# How do I compute Wigner $d$ functions without the alternating factorial sum?

## Question

I want to calculate what a resonant pulse does to the $I=9/2$ nuclear spin of a bismuth donor in silicon, with a method that I can also use for much larger spins. For this I need $d^j_{mn}(\beta)$ and its derivatives with respect to $\beta$. The formula I have is Wigner's sum,

$$
\begin{aligned}
d^j_{mn}(\beta)={}&\sqrt{\frac{(j+m)!\,(j-m)!}{(j+n)!\,(j-n)!}}\;\sum_k(-1)^{k+m-n}\binom{j+n}{k}\binom{j-n}{j-m-k}\\
&\times\cos^{2j+n-m-2k}\frac{\beta}{2}\;\sin^{m-n+2k}\frac{\beta}{2},
\end{aligned}\tag{W}
$$

where $k$ runs over the integers for which both binomial coefficients are nonzero. The terms alternate in sign, and I am worried about cancellation.

Can $d^j(\beta)$ be written instead as a finite Fourier series whose coefficients come from the single matrix $d^j(\pi/2)$? If so, how is that derived, with all the phases? How do I get $d^j(\pi/2)$ without going back to (W)? And in what sense is the result numerically safer?

## Answer

Yes. With $\Delta=d^j(\pi/2)$ and the conventions stated below,

$$
d^j_{mn}(\beta)=i^{\,n-m}\sum_{\mu=-j}^{j}\Delta_{\mu m}\,\Delta_{\mu n}\,e^{i\mu\beta}.
$$

The rows of $\Delta$ are the eigenvectors of a real symmetric tridiagonal matrix, and the moduli of the terms add up to at most one. We will derive the formula, construct $\Delta$, bound the absolute error, and then apply it all to your spin.

### 1. Premises and conventions

The quantum number $j$ is a fixed positive integer or half-odd integer, and $N=2j+1$. The labels $m,n,\mu$ run from $-j$ to $j$ in unit steps. Thus $n-m$ and $j\pm m$ are integers, and $i^{\,n-m}$ is unambiguous for either kind of $j$.

Angular momentum is measured in units of $\hbar$, so that $[J_x,J_y]=iJ_z$ and cyclically. The orthonormal basis $|m\rangle$ has Condon–Shortley phases: with $J_\pm=J_x\pm iJ_y$,

$$
J_z|m\rangle=m|m\rangle,\qquad J_+|m\rangle=a_m|m+1\rangle,\qquad J_-|m\rangle=a_{m-1}|m-1\rangle,
$$

$$
a_m=\sqrt{(j-m)(j+m+1)}.
$$

Rotations are active, the angle $\beta$ is real, and

$$
d^j_{mn}(\beta)=\langle m|e^{-i\beta J_y}|n\rangle .
$$

This is the convention in which (W) holds. I drop the superscript $j$ when no confusion can arise.

Two facts follow at once. First, $J_x=(J_++J_-)/2$ is real, symmetric and tridiagonal, with zeros on the diagonal. Second, $-iJ_y=(J_--J_+)/2$ is real and antisymmetric, so its exponential $d(\beta)$ is real and orthogonal, with $d(-\beta)=d(\beta)^{T}$. In particular,

$$
\Delta^{T}\Delta=\Delta\Delta^{T}=1.\tag{1}
$$

Every row and every column of $\Delta$ is therefore a real unit vector.

### 2. Two quarter turns take $J_y$ into $-J_z$

To exponentiate $J_y$ we relate it to the diagonal matrix $J_z$. Define

$$
A(\beta)=e^{-i\beta J_y}J_z\,e^{i\beta J_y},\qquad B(\beta)=e^{-i\beta J_y}J_x\,e^{i\beta J_y}.
$$

Differentiating replaces the operator in the middle by $-i$ times its commutator with $J_y$, taken with $J_y$ on the left. Since $-i[J_y,J_z]=J_x$ and $-i[J_y,J_x]=-J_z$, we have $A'=B$ and $B'=-A$. The solution with $A(0)=J_z$ and $B(0)=J_x$ gives

$$
d(\beta)\,J_z\,d(\beta)^{T}=J_z\cos\beta+J_x\sin\beta.\tag{2}
$$

Put $\beta=-\pi/2$ and use $d(-\pi/2)=\Delta^{T}$:

$$
\Delta^{T}J_z\,\Delta=-J_x.\tag{3}
$$

The argument leading to (2) used the commutation relations alone, and these are unchanged by a cyclic permutation of the axes. It therefore also gives the first of the following relations, and the second is the derivative of the first:

$$
\begin{aligned}
e^{-i\varphi J_z}J_x\,e^{i\varphi J_z}&=J_x\cos\varphi+J_y\sin\varphi,\\
e^{-i\varphi J_z}J_y\,e^{i\varphi J_z}&=J_y\cos\varphi-J_x\sin\varphi.
\end{aligned}\tag{4}
$$

Let $Q=e^{-i\pi J_z/2}$, a diagonal matrix with entries $e^{-i\pi m/2}$. At $\varphi=\pi/2$ the first line of (4) reads $QJ_xQ^\dagger=J_y$. Inserting (3),

$$
J_y=-\,Q\,\Delta^{T}J_z\,\Delta\,Q^\dagger.\tag{5}
$$

### 3. The Fourier series

The matrix $V=\Delta Q^\dagger$ is unitary, being a product of unitary matrices, and (5) says $J_y=-V^\dagger J_zV$. In any power of $J_y$ the inner factors $VV^\dagger$ cancel. Summing the exponential series term by term gives

$$
e^{-i\beta J_y}=Q\,\Delta^{T}\,e^{+i\beta J_z}\,\Delta\,Q^\dagger .
$$

Now take the $(m,n)$ element. The factor $Q$ on the left contributes $e^{-i\pi m/2}$, and $Q^\dagger$ on the right contributes $e^{i\pi n/2}$; their product is $i^{\,n-m}$. The middle factor is diagonal with entries $e^{i\mu\beta}$, and $(\Delta^T)_{m\mu}=\Delta_{\mu m}$. Hence

$$
\boxed{\;d^j_{mn}(\beta)=i^{\,n-m}\sum_{\mu=-j}^{j}c_\mu\,e^{i\mu\beta},\qquad c_\mu=\Delta_{\mu m}\Delta_{\mu n}\;}\tag{6}
$$

The real coefficients $c_\mu$ depend on $j,m,n$ but not on $\beta$. Under the premises of section 1, equation (6) holds for every $j$, every pair $m,n$ and every real $\beta$. At $\beta=0$ it reduces to $\delta_{mn}$ by (1).

Spin $1/2$ provides a check of the phase. There $J_y=\sigma_y/2$ with the Pauli matrix satisfying $\sigma_y^2=1$, so in the order $m=+\tfrac12,-\tfrac12$,

$$
d^{1/2}(\beta)=\begin{pmatrix}\cos\frac\beta2&-\sin\frac\beta2\\ \sin\frac\beta2&\cos\frac\beta2\end{pmatrix},\qquad
\Delta=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix}.\tag{7}
$$

For $m=\tfrac12$, $n=-\tfrac12$, equation (6) gives

$$
i^{-1}\left(-\tfrac12e^{i\beta/2}+\tfrac12e^{-i\beta/2}\right)=-\sin\frac\beta2,
$$

which is the upper right entry of $d^{1/2}(\beta)$.

### 4. Getting $\Delta$ from a tridiagonal matrix

Multiply (3) on the right by $\Delta^T$ to obtain $J_x\Delta^T=-\Delta^TJ_z$. Write row $\mu$ of $\Delta$ as a column vector $v^{(\mu)}$, with components $v^{(\mu)}_m=\Delta_{\mu m}$. Column $\mu$ of the matrix equation then says

$$
J_x\,v^{(\mu)}=-\mu\,v^{(\mu)},\tag{8}
$$

or, in components,

$$
\tfrac12a_{m-1}\,v^{(\mu)}_{m-1}+\tfrac12a_m\,v^{(\mu)}_{m+1}=-\mu\,v^{(\mu)}_m .
$$

The system closes at both ends because $a_{-j-1}=a_j=0$. Note the sign in (8): row $\mu$ belongs to the eigenvalue $-\mu$.

Equation (8) exhibits $N$ distinct eigenvalues of an $N\times N$ matrix, so each is simple. A real unit eigenvector of $J_x$ with eigenvalue $-\mu$ must therefore be $\pm v^{(\mu)}$. The undetermined sign appears twice in $c_\mu=v^{(\mu)}_mv^{(\mu)}_n$ and cancels. **Any real orthonormal set of eigenvectors of $J_x$ gives the correct coefficients in (6)**, and building $J_x$ requires no factorials.

If you want $\Delta$ itself, the signs can be fixed from its column $n=j$. Realise spin $j$ as the symmetric states of $2j$ spins $1/2$. The state $|m\rangle$ is the normalised sum of the $\binom{2j}{j+m}$ product states with $j+m$ spins up. Taking all coefficients positive reproduces the Condon–Shortley phases, since the total $J_\pm$ have nonnegative entries in the product basis.

The state $|j\rangle$ has all spins up, and by (7) the rotation takes each of them to $\cos\frac\beta2\,|{\uparrow}\rangle+\sin\frac\beta2\,|{\downarrow}\rangle$. Each product state with $j+m$ spins up thus acquires the amplitude $\cos^{j+m}\frac\beta2\,\sin^{j-m}\frac\beta2$. Adding these and including the normalisation,

$$
d^j_{mj}(\beta)=\binom{2j}{j+m}^{1/2}\cos^{j+m}\frac\beta2\,\sin^{j-m}\frac\beta2.\tag{9}
$$

It follows that $\Delta_{\mu j}=2^{-j}\binom{2j}{j+\mu}^{1/2}$ is positive. The rows of $\Delta$ are the unit eigenvectors in (8) whose component $m=j$ is positive.

### 5. Real form and derivatives

Since $d_{mn}$ and $c_\mu$ are real, we may replace the right side of (6) by its real part. With $\phi=(n-m)\pi/2$,

$$
d_{mn}(\beta)=\sum_{\mu=-j}^{j}c_\mu\cos(\mu\beta+\phi).\tag{10}
$$

A symmetry halves this sum. Let $S$ be the diagonal matrix with entries $(-1)^{j-m}$. Because $J_x$ connects neighbouring values of $m$ and has no diagonal, $SJ_xS=-J_x$. Then $Sv^{(\mu)}$ is a real unit eigenvector with eigenvalue $+\mu$, so it equals $\pm v^{(-\mu)}$. Multiplying its components $m$ and $n$ removes the sign:

$$
c_{-\mu}=(-1)^{2j-m-n}c_\mu=(-1)^{n-m}c_\mu ,
$$

where the last step uses that $2(j-n)$ is even. Also $\cos(-\mu\beta+\phi)=(-1)^{n-m}\cos(\mu\beta+\phi)$, because $2\phi=(n-m)\pi$. The terms $\mu$ and $-\mu$ in (10) are therefore equal, and

$$
d_{mn}(\beta)=c_0\cos\phi+2\sum_{\mu>0}c_\mu\cos(\mu\beta+\phi).\tag{11}
$$

The term $c_0$ is absent for half-odd $j$. The result is a cosine series for even $n-m$ and a sine series for odd $n-m$.

The sum (10) is finite and its coefficients are independent of $\beta$, so it can be differentiated term by term. Each derivative multiplies a term by $\mu$ and advances its phase by $\pi/2$:

$$
\frac{\mathrm d^s}{\mathrm d\beta^s}\,d_{mn}(\beta)=\sum_{\mu=-j}^{j}\mu^s\,c_\mu\cos\!\left(\mu\beta+\phi+\frac{s\pi}{2}\right).\tag{12}
$$

Once the eigenvectors are stored, one element at one angle costs a sum of at most $N$ terms. A derivative costs one more sum of the same length. It needs no new diagonalisation, and it reuses the values of $\cos\mu\beta$ and $\sin\mu\beta$, since the phase shifts are multiples of $\pi/2$.

### 6. In what sense this is numerically safer

**Size of the terms.** The Cauchy–Schwarz inequality and (1) give

$$
\sum_\mu|c_\mu|\le\Big(\sum_\mu\Delta_{\mu m}^2\Big)^{1/2}\Big(\sum_\mu\Delta_{\mu n}^2\Big)^{1/2}=1,\tag{13}
$$

with equality for $m=n$. Every term and every partial sum of (10) thus lies between $-1$ and $1$, whatever the value of $j$. In (12) the corresponding bound is $j^s$.

Compare this with (W) for integer $j$, $m=n=0$ and $\beta=\pi/2$. Its terms are $t_k=(-1)^k\,2^{-j}\binom jk^2$, and Vandermonde's identity gives

$$
\sum_k|t_k|=2^{-j}\binom{2j}{j}\ge\frac{2^j}{2j+1}.\tag{14}
$$

The inequality holds because $\binom{2j}{j}$ is the largest of $2j+1$ binomial coefficients that add up to $4^j$. Yet the signed sum has modulus at most one, being an entry of an orthogonal matrix. Relative errors of size $\epsilon$ in the terms can therefore shift the result by $\epsilon$ times the exponentially growing quantity (14). This is the cancellation you were worried about, and (13) rules it out for the Fourier series.

**Errors in the eigenvectors.** Suppose that for each $\mu$ we have a real unit vector $w$ with residual $\|(J_x+\mu)w\|\le\rho$ in the Euclidean norm. Its sign does not affect the coefficients, so choose it to make the angle $\theta$ between $w$ and $v^{(\mu)}$ at most $\pi/2$.

The part of $w$ orthogonal to $v^{(\mu)}$ has length $\sin\theta$. On that orthogonal subspace the eigenvalues of $J_x+\mu$ are nonzero integers, so $\sin\theta\le\rho$. Consequently

$$
\|w-v^{(\mu)}\|=2\sin\frac\theta2=\frac{\sin\theta}{\cos(\theta/2)}\le\sqrt2\,\rho .
$$

Collect the vectors $w$ as the rows of a matrix $\Delta+E$. The squares of all entries of $E$ add up to at most $2N\rho^2$, so each column of $E$ has norm at most $\eta=\sqrt{2N}\,\rho$. The approximate coefficients $\hat c_\mu$ satisfy

$$
\hat c_\mu-c_\mu=E_{\mu m}\Delta_{\mu n}+\Delta_{\mu m}E_{\mu n}+E_{\mu m}E_{\mu n}.
$$

Applying Cauchy–Schwarz to each of the three products,

$$
\sum_\mu|\hat c_\mu-c_\mu|\le2\eta+\eta^2,\qquad\sum_\mu|\hat c_\mu|\le(1+\eta)^2.\tag{15}
$$

**Rounding in the sum.** Suppose that each term of (10) is evaluated with an error of at most $\epsilon|\hat c_\mu|$, which covers the cosine, its argument and the multiplications. Suppose also that each addition has a relative error of at most $u$. A term passes through at most $N-1$ additions, so rounding changes the sum by at most

$$
\left[(1+\epsilon)(1+u)^{N-1}-1\right]\sum_\mu|\hat c_\mu| .
$$

Adding the error of the coefficients and using (15), the computed value $\hat d_{mn}$ obeys

$$
|\hat d_{mn}-d_{mn}|\le(1+\eta)^2(1+\epsilon)(1+u)^{N-1}-1.\tag{16}
$$

To first order in the three errors, the right side is $2\sqrt{2N}\,\rho+\epsilon+(N-1)u$. The factors multiplying $\rho$, $\epsilon$ and $u$ grow at most linearly with $j$.

**The bound is on the absolute error.** A small matrix element can still arise by cancellation among terms bounded by one. By (9), $d_{-j,j}(\beta)=\sin^{2j}(\beta/2)$. Expand this power with the binomial theorem and compare with (6), using the linear independence of the functions $e^{i\mu\beta}$:

$$
c_\mu=(-1)^{j+\mu}\,2^{-2j}\binom{2j}{j+\mu}\qquad(m=-j,\ n=j).
$$

The moduli of these coefficients add up to one, while the element tends to zero like $(\beta/2)^{2j}$ as $\beta\to0$. Thus (16) does not guarantee a small *relative* error. For this element the product (9) avoids the subtraction altogether.

### 7. Illustration: a pulse on the $I=9/2$ spin of a Bi donor in Si

Model the donor as ionised, so that there is no bound electron and no hyperfine term. Assume that there is no quadrupole coupling and no relaxation during the pulse. The nuclear spin, with $j=I=9/2$, sits in a static field along $z$ and a resonant, circularly polarised transverse field:

$$
H(t)=\hbar\omega_0J_z+\hbar\Omega\,(J_y\cos\omega_0t-J_x\sin\omega_0t).
$$

Here $\omega_0$ is the signed Larmor frequency and $\Omega$ is the angular frequency of nutation. By the second line of (4), the bracket equals $e^{-i\omega_0tJ_z}J_y\,e^{i\omega_0tJ_z}$. Substituting $|\psi\rangle=e^{-i\omega_0tJ_z}|\chi\rangle$ in the Schrödinger equation cancels the $\omega_0J_z$ term and leaves

$$
i\,\partial_t|\chi\rangle=\Omega J_y|\chi\rangle .
$$

A rectangular pulse of duration $\tau$ therefore acts as $d(\beta)$ with $\beta=\Omega\tau$. The transformation back to the laboratory frame is diagonal and unitary, so a spin prepared in $|n\rangle$ ends with the populations $p_m=d_{mn}(\beta)^2$.

Take an assumed nutation frequency $\Omega/2\pi$ of 1 kHz, a pulse of 0.15 ms, and the initial state $n=+1/2$. The flip angle is 0.9425 rad, or 54.0°. All the numbers that follow belong to this model.

The matrix $J_x$ is $10\times10$, with the off-diagonal entries

$$
\tfrac12\left(3,\ 4,\ \sqrt{21},\ \sqrt{24},\ 5,\ \sqrt{24},\ \sqrt{21},\ 4,\ 3\right).
$$

By (8) and (11) we need the five eigenvectors with negative eigenvalues. For the amplitude to remain in the initial state, $m=n=1/2$ and $\phi=0$, so (11) and its derivative become

$$
d_{\frac12\frac12}=\sum_{\mu>0}2c_\mu\cos\mu\beta,\qquad d'_{\frac12\frac12}=-\sum_{\mu>0}2\mu c_\mu\sin\mu\beta .
$$

The diagonalisation gives these terms:

| $\mu$ | $2c_\mu$ | $2c_\mu\cos\mu\beta$ | $-2\mu c_\mu\sin\mu\beta$ |
|---|---|---|---|
| $1/2$ | 0.1406 | 0.1253 | -0.0319 |
| $3/2$ | 0.0937 | 0.0147 | -0.1389 |
| $5/2$ | 0.2188 | -0.1547 | -0.3867 |
| $7/2$ | 0.0547 | -0.0540 | 0.0299 |
| $9/2$ | 0.4922 | -0.2234 | 1.9734 |
| sum | 1.0000 | -0.2922 | 1.4459 |

The coefficients add up to one, as (13) requires for $m=n$. The moduli of the terms of the amplitude add up to 0.572. Wigner's sum (W) gives the same amplitude, -0.2922, from terms whose moduli add up to 3.88.

Compared with Wigner's sum, the Fourier series reaches the same amplitude with much less cancellation over most of the range $0\le\beta\le\pi$. The plot shows the summed moduli of the terms of each, together with the amplitude itself, for $j=9/2$ and $m=n=1/2$. For (W) this sum is 5.57 at $\beta=\pi/2$, whereas for the Fourier series it never exceeds one, as (13) guarantees.

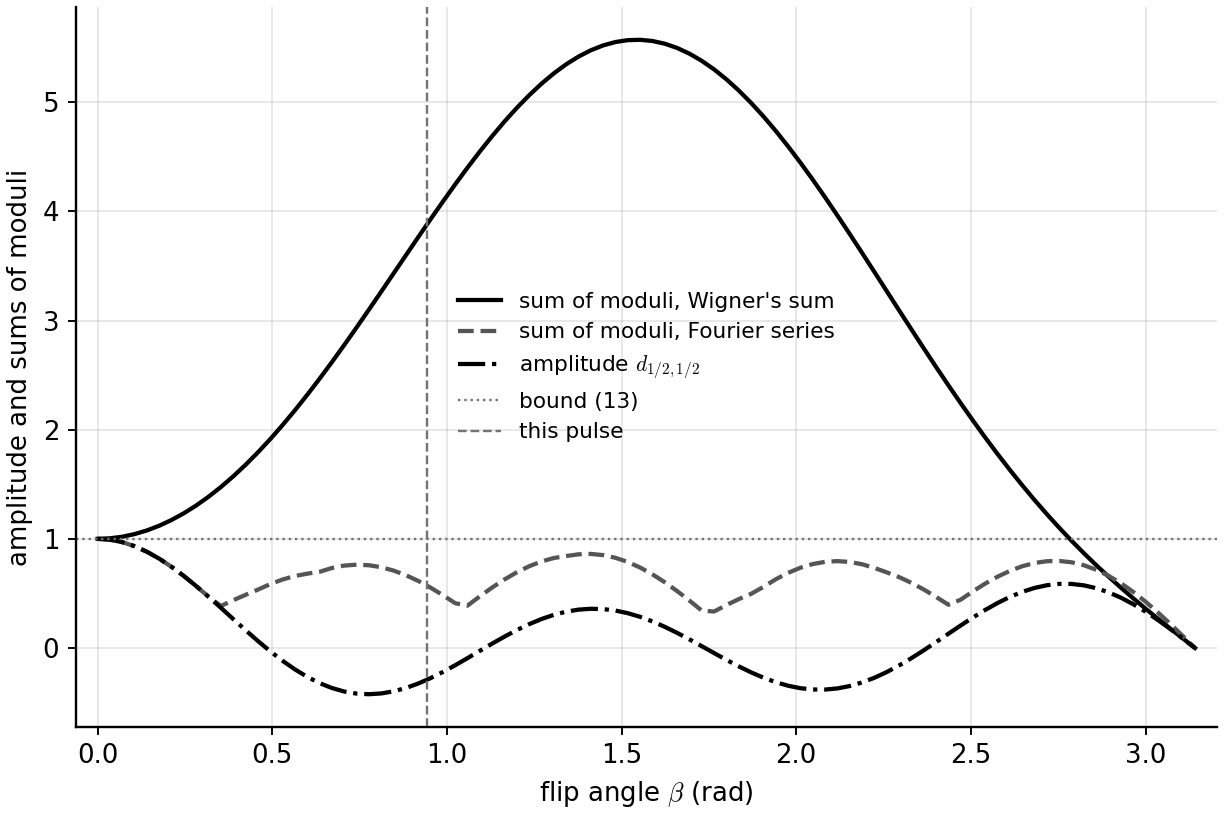

The same five eigenvectors give the rest of the column through (11):

| $m$ | $d_{m,1/2}(\beta)$ | $p_m$ |
|---|---|---|
| $+9/2$ | 0.2678 | 0.0717 |
| $+7/2$ | -0.4733 | 0.2240 |
| $+5/2$ | 0.2547 | 0.0649 |
| $+3/2$ | 0.2799 | 0.0784 |
| $+1/2$ | -0.2922 | 0.0854 |
| $-1/2$ | -0.3041 | 0.0925 |
| $-3/2$ | 0.1764 | 0.0311 |
| $-5/2$ | 0.4565 | 0.2084 |
| $-7/2$ | 0.3536 | 0.1250 |
| $-9/2$ | 0.1364 | 0.0186 |

Two sum rules check the column. Orthogonality of $d(\beta)$ requires $\sum_mp_m=1$, and the computed populations add up to 1.0000. Equation (2) at angle $-\beta$, together with the zero diagonal of $J_x$, requires $\sum_m m\,p_m=n\cos\beta$. The populations give 0.2939, and $\tfrac12\cos\beta$ is 0.2939.

Finally, the derivative gives the sensitivity to the pulse amplitude. A fractional change $\delta\Omega/\Omega$ changes the angle by $\beta\,\delta\Omega/\Omega$, so to first order

$$
\delta p_{1/2}=2\,d_{\frac12\frac12}\,d'_{\frac12\frac12}\;\beta\,\frac{\delta\Omega}{\Omega}.
$$

For a drive that is 1 % too strong, this predicts a change of -0.00796 in the population 0.0854 left in the initial state. Evaluating the Fourier series at the shifted angle, with the same five coefficients, gives a change of -0.00792.